# Oral examination: the dose that stays

An ion beam erodes a model target and also implants its own atoms, the primaries. On average $Y=2.5$ atoms of both kinds leave per ion. The calculation keeps every primary until it is sputtered, gives all atoms equal volume, favours neither species in emission and neglects mixing. The examiner wants the number of primaries held by the target at late fluence.

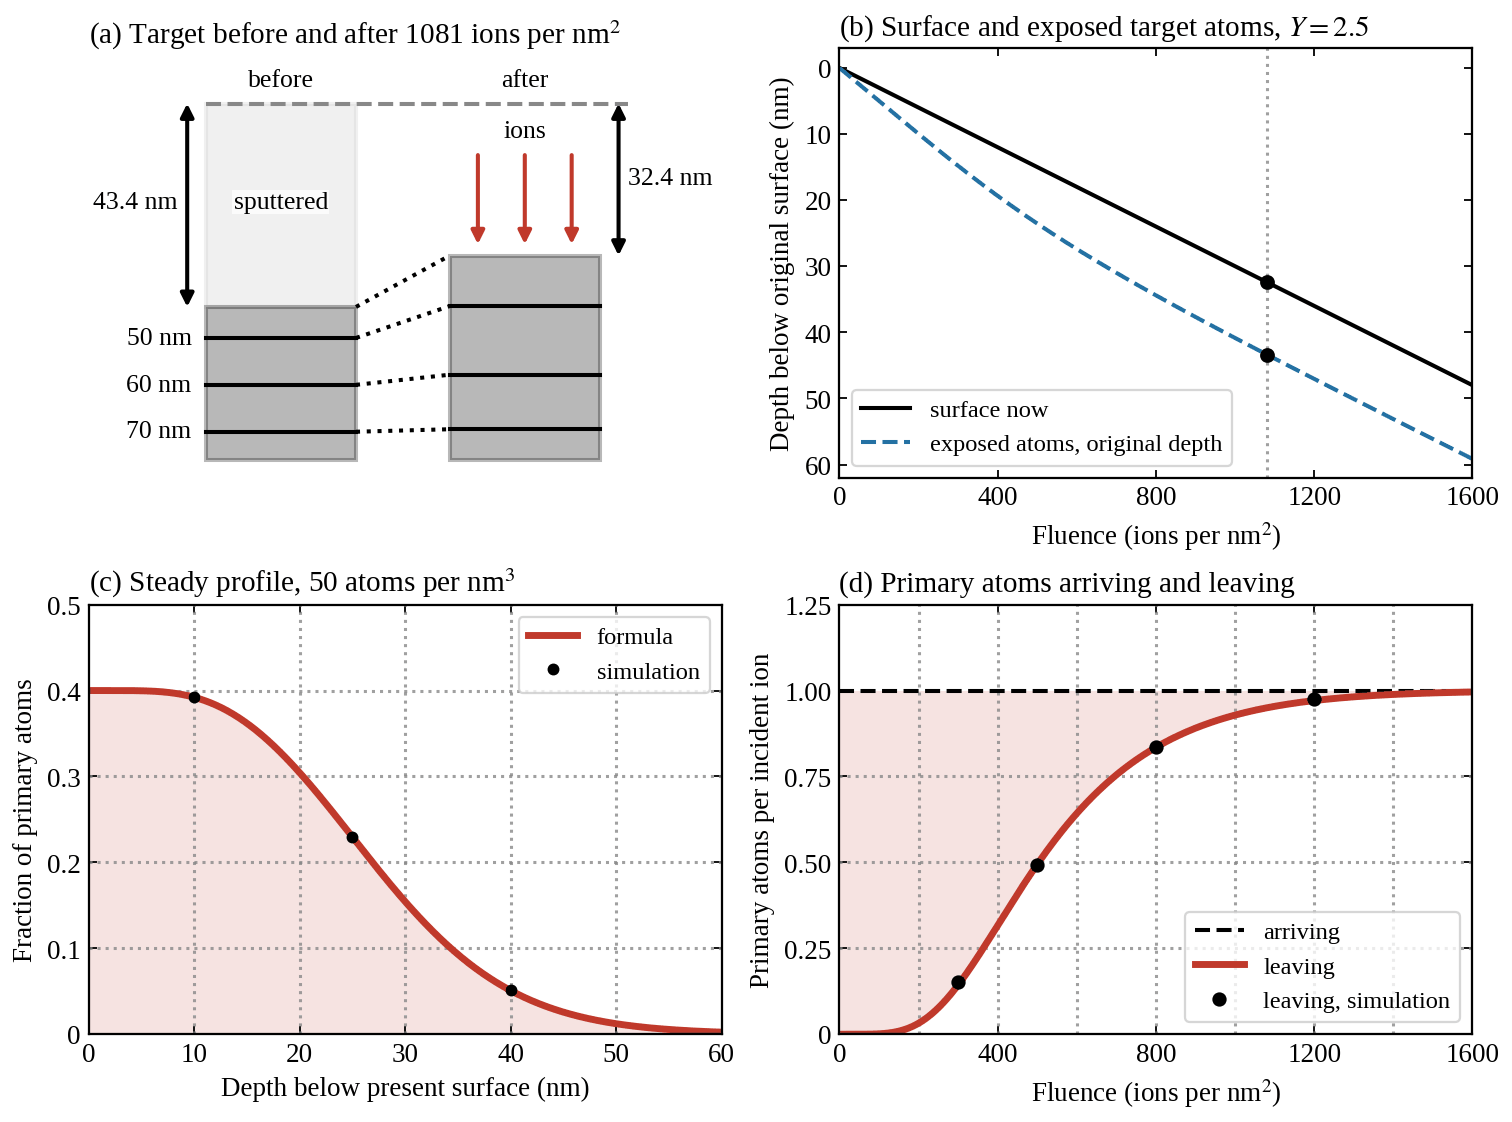

**Examiner:** Start with panel (b). What does the vertical gap between the curves count?

**Student:** Multiplied by 50 atoms per nm³, it's a number of atoms per area. I'd say the primaries that have been sputtered away.

**Examiner:** Compare the right-hand ends of (b) and (d).

**Student:** In (d), almost one primary leaves per ion, so the number sputtered keeps climbing. But in (b) the curves have become nearly parallel. The gap must count the primaries still inside. Target atoms are gone down to the dashed depth, yet the surface stands higher because retained primaries take up room.

**Examiner:** How many?

**Student:** At the right edge, I read 59 nm and 48 nm. The gap of 11 nm gives $11\times50=550$ primaries per nm².

**Examiner:** Check that without using a depth.

**Student:** The shaded area in (d) is arrivals minus departures, added up over fluence. One grid box is $200\times0.25=50$ primaries per nm², so I need about eleven boxes. The first two columns supply a little over seven. Piecing together the shaded parts of the other columns should supply the rest, and it does.

**Examiner:** Suppose the beam also stirred the atoms. Which method would survive?

**Student:** The area, taken from a redrawn (d). Stirring may change when primaries leave, but arrivals minus departures is still what remains. The gap method fails, because the exposed target atoms would no longer share one original depth.